# The fourth Smorodinsky–Winternitz system: which root of the cubic gives the level

## Statement

The units are $\hbar=m=1$, and lengths are measured in a fixed unit, so that all quantities are pure numbers. In plane polar coordinates, $x=r\cos\varphi$ and $y=r\sin\varphi$, the fourth Smorodinsky–Winternitz system has the Hamiltonian

$$
\hat H=-\tfrac12\nabla^2+V,\qquad V=-\frac{k}{r}+\frac{b_1\cos(\varphi/2)+b_2\sin(\varphi/2)}{\sqrt r}. \tag{1}
$$

The constants $k$, $b_1$, $b_2$ are real, and $b=\sqrt{b_1^2+b_2^2}$ is positive unless stated otherwise. The second term of $V$ changes sign under $\varphi\to\varphi+2\pi$. The configuration space is therefore taken to be the double cover of the plane, $0\le\varphi<4\pi$, and wave functions have period $4\pi$. A *bound state* means a solution of $\hat H\psi=E\psi$ with $E<0$ that is bounded near $r=0$ and square integrable on the double cover with the measure $r\,dr\,d\varphi$.

**Spectrum.** The bound-state energies are $E_N=-w_N^2/2$, with $N=0,1,2,\dots$, where $w_N$ is the single *positive* root of

$$
P_N(w)=(N+1)\,w^3-2k\,w^2-b^2=0. \tag{2}
$$

The level $E_N$ has degeneracy $N+1$. The other two roots of (2) give no bound state.

**Repulsive Coulomb term.** For $k<0$ write $\kappa=-k$. There is then no bound state at $b=0$, and there are infinitely many for every $b>0$. All of them lie above the minimum of the potential,

$$
V_{\min}=-\frac{b^2}{4\kappa}<E_0<E_1<\dots<0. \tag{3}
$$

**Example.** The numbers below refer to $k=-1$ and to the assumed model parameters $b_1=1$ and $b_2=0$. The ground state of this model has

$$
w_0=\frac{\sqrt5-1}{2},\qquad E_0=-\frac{3-\sqrt5}{4}=-0.1910.
$$

## A wrong attempt

**The following attempt is wrong.** It seeks the ground state of the example and arrives at an energy that is not in the spectrum.

**Step 1.** Introduce the parabolic coordinates

$$
\xi=\sqrt{2r}\,\cos\frac\varphi2,\qquad \eta=\sqrt{2r}\,\sin\frac\varphi2 .
$$

Then $x+iy=\tfrac12(\xi+i\eta)^2$ and $2r=\xi^2+\eta^2$. The map is conformal, with squared scale factor $\xi^2+\eta^2$, so

$$
\nabla^2=\frac{\partial_\xi^2+\partial_\eta^2}{\xi^2+\eta^2},\qquad r\,dr\,d\varphi=(\xi^2+\eta^2)\,d\xi\,d\eta. \tag{4}
$$

**Step 2.** In these coordinates $2rV=-2k+\sqrt2\,(b_1\xi+b_2\eta)$. Multiplying $\hat H\psi=E\psi$ by $2r$ gives

$$
\Big[-\tfrac12(\partial_\xi^2+\partial_\eta^2)-E\,(\xi^2+\eta^2)+\sqrt2\,(b_1\xi+b_2\eta)\Big]\psi=2k\,\psi. \tag{5}
$$

**Step 3.** Put $E=-w^2/2$ with real $w\neq0$, and define

$$
\xi_0=-\frac{\sqrt2\,b_1}{w^2},\qquad \eta_0=-\frac{\sqrt2\,b_2}{w^2},\qquad \sigma^2=(\xi-\xi_0)^2+(\eta-\eta_0)^2 .
$$

Completing the squares gives

$$
\tfrac12w^2(\xi^2+\eta^2)+\sqrt2\,(b_1\xi+b_2\eta)=\tfrac12w^2\sigma^2-\frac{b^2}{w^2},
$$

and (5) becomes the equation of two shifted oscillators,

$$
\hat K\psi=\Big(2k+\frac{b^2}{w^2}\Big)\psi,\qquad \hat K=-\tfrac12(\partial_\xi^2+\partial_\eta^2)+\tfrac12w^2\sigma^2. \tag{6}
$$

**Step 4.** For the ground state try the nodeless function

$$
\psi=\exp\!\big(-\tfrac12w\,\sigma^2\big). \tag{7}
$$

Differentiation gives $-\tfrac12(\partial_\xi^2+\partial_\eta^2)\psi=(w-\tfrac12w^2\sigma^2)\psi$, hence $\hat K\psi=w\psi$. Equation (6) is satisfied if $w=2k+b^2/w^2$, which is $P_0(w)=0$. In the example this cubic factorizes,

$$
w^3+2w^2-1=(w+1)(w^2+w-1)=0,
$$

and has the three real roots

$$
w_0=\frac{\sqrt5-1}{2},\qquad w'=-1,\qquad w''=-\frac{\sqrt5+1}{2}.
$$

**Step 5 (wrong).** "The energy depends on $w$ through $w^2$, so the sign of $w$ does not matter and each real root gives a level. The ground state is the lowest of the three and belongs to the root of largest modulus, $w''$." The answer reached is

$$
E''=-\tfrac12w''^2=-\frac{3+\sqrt5}{4}=-1.3090\qquad\textbf{(wrong)}. \tag{8}
$$

## The symptom

**The energy (8) lies below the minimum of the potential.** The kinetic energy $\tfrac12\int|\nabla\psi|^2\,r\,dr\,d\varphi$ of a normalized state is positive. The expectation value of $\hat H$ therefore exceeds the minimum of $V$, and in an eigenstate this expectation value is the eigenvalue. No bound state can have $E\le V_{\min}$.

To find the minimum, write $b_1=b\cos\gamma$ and $b_2=b\sin\gamma$. The numerator of the second term in (1) is $b\cos(\varphi/2-\gamma)$, which is at least $-b$. For $k=-\kappa<0$ it follows that

$$
V\ge\frac{\kappa}{r}-\frac{b}{\sqrt r}=\kappa\Big(\frac1{\sqrt r}-\frac{b}{2\kappa}\Big)^2-\frac{b^2}{4\kappa}\ge-\frac{b^2}{4\kappa}. \tag{9}
$$

Both bounds are attained at $r=4\kappa^2/b^2$ and $\varphi/2=\gamma+\pi$ (modulo $2\pi$), so $V_{\min}=-b^2/(4\kappa)$. In the example the bottom of the well is at $r=4$, $\varphi=2\pi$, and $V_{\min}=-0.250$. The binding energy claimed in (8) is 5.24 times the depth of the well. The other negative root gives $E'=-w'^2/2=-1/2$, which is also below $V_{\min}$.

The same test rejects every negative root, for any $N$, $\kappa>0$ and $b>0$. A real root of (2) obeys $2\kappa w^2=b^2-(N+1)w^3$. Division by $-4\kappa$ gives

$$
-\frac{w^2}{2}-V_{\min}=\frac{(N+1)\,w^3}{4\kappa}. \tag{10}
$$

The height of the supposed level above the bottom of the well thus has the sign of $w$.

Two further signs point to the same fault.

**The wave function grows.** At large $r$ one has $\sigma^2=2r+O(\sqrt r)$ in every direction. For $w<0$ the function (7) is then $\exp\big(|w|\,r+O(\sqrt r)\big)$, and its norm diverges. By Step 4 it still solves the differential equation. Substitution into the Schrödinger equation therefore does not expose the mistake, whereas the normalization integral does.

**The binding outlives its cause.** At $b=0$ the potential is $\kappa/r$, which is positive everywhere and admits no negative energy. The cubic becomes $P_0=w^2(w+2\kappa)$ and keeps the simple root $w=-2\kappa$. The root chosen in Step 5 tends to this value as $b\to0$, so its energy tends to $-2\kappa^2$. Step 5 would assign a finite binding energy to a purely repulsive potential.

## The faulty line

**The fault is in Step 5, in the words "the sign of $w$ does not matter".** Steps 1 to 4 are correct as statements about a differential equation, but none of them imposes square integrability.

The energy, the centre $(\xi_0,\eta_0)$ and the operator $\hat K$ are even in $w$. The function (7) is not, and neither is the cubic:

$$
P_N(-w)=P_N(w)-2(N+1)\,w^3. \tag{11}
$$

The oscillator $\hat K$ has frequency $|w|$, and its lowest eigenvalue on square-integrable functions is $|w|$. The condition for a normalizable Gaussian solution is therefore

$$
|w|=2k+\frac{b^2}{w^2}. \tag{12}
$$

This condition is even in $w$, and it agrees with $P_0(w)=0$ for $w>0$. One may leave the sign of $w$ free and use (12), or fix $w>0$ and use the cubic. Step 5 combines the free sign with the cubic.

A negative root of the cubic satisfies $-|w|=2k+b^2/w^2$ instead of (12). It asks the positive operator $\hat K$ for a negative eigenvalue. At $w''$ the right-hand side of (12) is $-1.618$, while the left-hand side is $1.618$.

Discarding the minus sign after solving the cubic does not repair the result. By (11), a negative root $w$ of $P_0$ has $P_0(|w|)=2|w|^3\neq0$. In the example $P_0(|w''|)=8.47$.

## The mended derivation

### Bound states are oscillator eigenfunctions

**Claim.** A number $E<0$ is a bound-state energy if and only if $w=+\sqrt{-2E}$ satisfies (2) for some integer $N\ge0$.

**Proof.** Define $w$ as the positive square root from the start, and take over Steps 1 to 3. The polar angle in the $(\xi,\eta)$ plane is $\varphi/2$. As $\varphi$ runs from $0$ to $4\pi$, this plane is covered once, so a function on the double cover is a single-valued function of $\xi$ and $\eta$. No condition relates its values at $(\xi,\eta)$ and $(-\xi,-\eta)$.

Let $\psi$ be a bound state. It solves (6) away from the origin and is bounded near it. For a linear second-order elliptic equation with smooth coefficients in two dimensions, an isolated singularity of a bounded solution is removable, so $\psi$ solves (6) in the whole plane. By (4) its squared norm is

$$
\int|\psi|^2\,(\xi^2+\eta^2)\,d\xi\,d\eta<\infty .
$$

Outside the unit disc the weight $\xi^2+\eta^2$ exceeds 1, and inside it $\psi$ is bounded. Hence $\psi$ is also square integrable with the measure $d\xi\,d\eta$, and it is an eigenfunction of $\hat K$ in the ordinary sense.

The operator $\hat K$ is the sum of two one-dimensional oscillators of frequency $w$, centred at $\xi_0$ and $\eta_0$. A complete set of its eigenfunctions is

$$
\psi_{n_1n_2}=H_{n_1}\!\big(\sqrt w\,(\xi-\xi_0)\big)\,H_{n_2}\!\big(\sqrt w\,(\eta-\eta_0)\big)\,e^{-w\sigma^2/2}, \tag{13}
$$

where $n_1,n_2=0,1,2,\dots$ and $H_n$ is the Hermite polynomial for the weight $e^{-t^2}$. The eigenvalues are $(n_1+\tfrac12)w+(n_2+\tfrac12)w$. With $N=n_1+n_2$, equation (6) requires

$$
(N+1)\,w=2k+\frac{b^2}{w^2},\qquad w>0. \tag{14}
$$

Multiplication by $w^2$ gives (2). Conversely, if (14) holds, each function (13) with $n_1+n_2=N$ solves (5). It is bounded, and its Gaussian decay makes it square integrable with the weight $\xi^2+\eta^2$. It is therefore a bound state. ∎

### One level for each N

**Claim.** For every real $k$, every $b>0$ and every $N$, equation (2) has one positive root and no more. The energies increase strictly with $N$, and $E_N$ has degeneracy $N+1$.

**Proof.** On $w>0$ consider

$$
g_N(w)=\frac{P_N(w)}{w^2}=(N+1)\,w-2k-\frac{b^2}{w^2}.
$$

Its derivative $N+1+2b^2/w^3$ is positive. The function tends to $-\infty$ as $w\to0$ and to $+\infty$ as $w\to\infty$, so it has a single zero $w_N$.

Since $g_{N+1}(w_N)=w_N>0$, the zero of $g_{N+1}$ lies to the left of $w_N$. Thus $w_{N+1}<w_N$ and $E_{N+1}>E_N$, and different values of $N$ do not share an energy. The states of energy $E_N$ are spanned by the functions (13) with $n_1=0,\dots,N$ and $n_2=N-n_1$. These $N+1$ functions are linearly independent. ∎

For $k<0$, equation (10) with $w_N>0$ gives $E_N>V_{\min}$, which completes the proof of (3). Equation (2) also gives $(N+1)w_N^3<b^2$, so the levels accumulate at $E=0$. At $b=0$, condition (14) would read $(N+1)w=-2\kappa$, which has no positive solution. The binding is due to $b$ alone.

### The three roots for repulsive k

**Claim.** For $k=-\kappa<0$ define

$$
\lambda_N=\frac{27\,(N+1)^2\,b^2}{32\,\kappa^3}. \tag{15}
$$

Besides $w_N$, the cubic has two distinct negative roots if $\lambda_N<1$, a double negative root if $\lambda_N=1$, and a complex-conjugate pair if $\lambda_N>1$. The physical root is

$$
w_N=\frac{b}{z}\sqrt{\frac{3}{8\kappa}},\qquad
z=\begin{cases}\cos\!\big(\tfrac13\arccos\sqrt{\lambda_N}\big), & \lambda_N\le1,\\[4pt] \cosh\!\big(\tfrac13\operatorname{arcosh}\sqrt{\lambda_N}\big), & \lambda_N\ge1.\end{cases} \tag{16}
$$

**Proof.** The derivative of $P_N$ vanishes at $w=0$ and at $w=-4\kappa/[3(N+1)]$. The first point is a local minimum, with value $-b^2$. The second is a local maximum, with value

$$
\frac{32\,\kappa^3}{27\,(N+1)^2}-b^2=b^2\Big(\frac1{\lambda_N}-1\Big).
$$

Since $P_N\to-\infty$ as $w\to-\infty$, the sign of this value decides whether $P_N$ crosses, touches or misses the negative axis.

The substitution $w=(b/z)\sqrt{3/(8\kappa)}$ gives

$$
P_N=\frac{b^2}{4z^3}\Big(\sqrt{\lambda_N}+3z-4z^3\Big),
$$

so the cubic is equivalent to $4z^3-3z=\sqrt{\lambda_N}$. For $\lambda_N\ge1$ the identity $4\cosh^3t-3\cosh t=\cosh3t$ gives the positive solution in (16). For $\lambda_N\le1$ the identity $4\cos^3t-3\cos t=\cos3t$ gives all three solutions,

$$
z_j=\cos\frac{\theta+2\pi j}{3},\qquad \theta=\arccos\sqrt{\lambda_N},\qquad j=0,1,2. \tag{17}
$$

Because $0\le\theta<\pi/2$, the three angles lie in $[0,\pi/6)$, $[2\pi/3,5\pi/6)$ and $[4\pi/3,3\pi/2)$. Hence $z_0$ is positive, while $z_1$ and $z_2$ are negative. ∎

The complex roots give no real energy. A non-real $w$ with real $w^2$ would have the form $w=iv$ with real $v\ne0$, and then the imaginary part of $P_N$ would be $-(N+1)v^3\neq0$.

In the example $\lambda_0=0.844$ is below 1, and the branches $j=0,1,2$ are $w_0$, $w'$ and $w''$. The next value, $\lambda_1=3.375$, is above 1, so there is no negative root for any $N\ge1$. At $N=1$ the two unphysical roots would give $-w^2/2=-0.170\pm0.408\,i$. The positive roots give the following levels of the model.

| $N$ | Degeneracy | $w_N$ | $E_N$ | $E_N-V_{\min}$ |
|---|---|---|---|---|
| 0 | 1 | 0.6180 | -0.1910 | 0.0590 |
| 1 | 2 | 0.5652 | -0.1597 | 0.0903 |
| 2 | 3 | 0.5282 | -0.1395 | 0.1105 |
| 3 | 4 | 0.5000 | -0.1250 | 0.1250 |
| 4 | 5 | 0.4774 | -0.1140 | 0.1360 |

### The energy of the normalizable Gaussian

**Claim.** Let $\psi_u$ be the function (7) with $w$ replaced by any $u>0$, in the centre $(\xi_0,\eta_0)$ as well as in the exponent. Its energy expectation value is

$$
\langle\hat H\rangle_u=-\frac{u^2}{2}+\frac{u^2\,P_0(u)}{2b^2+u^3}. \tag{18}
$$

**Proof.** Denote by a bar the average with the normalized weight proportional to $\psi_u^2\,d\xi\,d\eta$. The Gaussian integrals give $\overline{\xi}=\xi_0$, $\overline{\eta}=\eta_0$ and $\overline{\sigma^2}=1/u$. Therefore

$$
\overline{2r}=\frac{2b^2}{u^4}+\frac1u,\qquad \overline{2rV}=-2k-\frac{2b^2}{u^2}.
$$

In the kinetic integral the scale factor in the squared gradient cancels the one in the measure, leaving $\tfrac12u^2\,\overline{\sigma^2}=u/2$. The squared norm contributes the divisor $\overline{2r}$. The mean kinetic and potential energies are thus

$$
\langle T\rangle_u=\frac{u^5}{2\,(2b^2+u^3)},\qquad \langle V\rangle_u=-\frac{2u^2\,(ku^2+b^2)}{2b^2+u^3},
$$

and their sum is (18). ∎

At $u=w_0$ the second term of (18) vanishes. The example then has $\langle T\rangle=0.0202$ and $\langle V\rangle=-0.2111$. The kinetic energy is positive, the mean potential energy lies above $V_{\min}$, and the sum is $E_0$. At $u=|w''|$, which is the wrong root with its sign discarded, (18) gives the positive value $\langle\hat H\rangle=2.25$ in place of the negative energy (8).

## Size of the error

**In the example the wrong root overstates the binding energy by a factor of 6.85.** The closed forms of the roots give

$$
E''-E_0=-\frac{\sqrt5}{2}=-1.1180,\qquad \frac{E''}{E_0}=\frac{7+3\sqrt5}{2}.
$$

The magnitude of the error is 4.47 times the depth of the well. It is larger than the whole interval from $V_{\min}$ to $0$ that contains the bound spectrum. The three roots of $P_0$ compare as follows, with $E=-w^2/2$.

| Root | $w$ | $E$ | $E-V_{\min}$ | $E/E_0$ | Function (7) |
|---|---|---|---|---|---|
| $w_0$ (physical) | 0.6180 | -0.1910 | 0.0590 | 1 | normalizable |
| $w'$ (unphysical) | -1.0000 | -0.5000 | -0.2500 | 2.62 | grows |
| $w''$ (unphysical, Step 5) | -1.6180 | -1.3090 | -1.0590 | 6.85 | grows |

**For any $\kappa>0$ and $b>0$ with $\lambda_0\le1$, the choice of Step 5 overstates the binding energy by a factor of at least 4.** The energy of branch $j$ is proportional to $1/z_j^2$. The addition theorem applied to (17) gives

$$
z_{1}=-\tfrac12\Big(\cos\frac\theta3+\sqrt3\,\sin\frac\theta3\Big),\qquad z_{2}=-\tfrac12\Big(\cos\frac\theta3-\sqrt3\,\sin\frac\theta3\Big).
$$

With $z_0=\cos(\theta/3)$ and $\theta=\arccos\sqrt{\lambda_0}$, the ratios are

$$
\frac{E'}{E_0}=\frac{4}{\big[1+\sqrt3\,\tan(\theta/3)\big]^2},\qquad \frac{E''}{E_0}=\frac{4}{\big[1-\sqrt3\,\tan(\theta/3)\big]^2}. \tag{19}
$$

As $b$ decreases at fixed $\kappa$ from the value at which $\lambda_0=1$ towards zero, $\theta$ rises from $0$ towards $\pi/2$, and $\sqrt3\tan(\theta/3)$ rises from $0$ towards $1$. In the example the latter quantity is 0.236. The ratio $E''/E_0$ therefore starts at 4 and grows without bound. The ratio $E'/E_0$ falls from 4 towards 1, so for small $b$ the middle root gives an energy close to the true one in relative terms. By (10), $E'$ nevertheless lies below $V_{\min}$ throughout this range, while $E_0$ lies above it.

The test (10) separates the three roots at a glance when their energies are plotted against $b$ together with $V_{\min}$, here for $\kappa=1$ and up to $b=1.09$, where $\lambda_0=1$ and the two negative roots merge. Only $E_0$ lies above the bottom of the well. As $b\to0$, both $E_0$ and $E'$ approach zero with $V_{\min}$, from opposite sides of it, whereas the energy $E''$ of Step 5 tends to $-2\kappa^2$ although the well disappears.

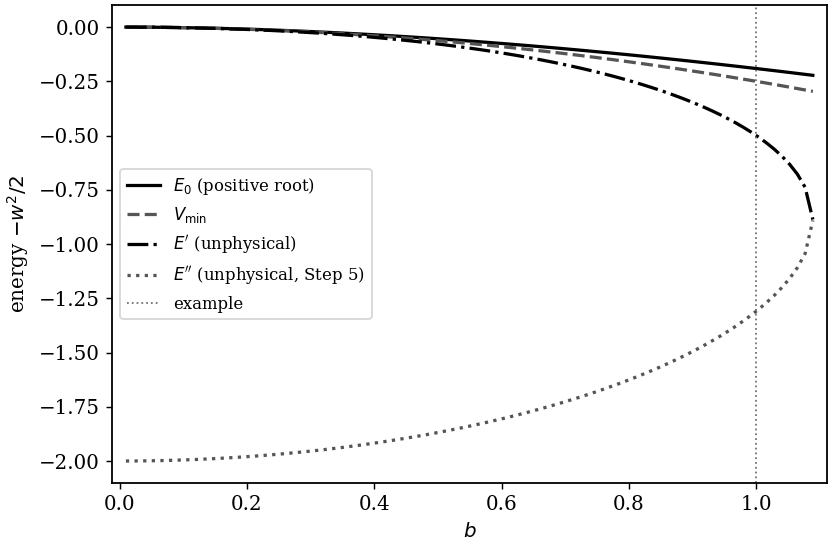

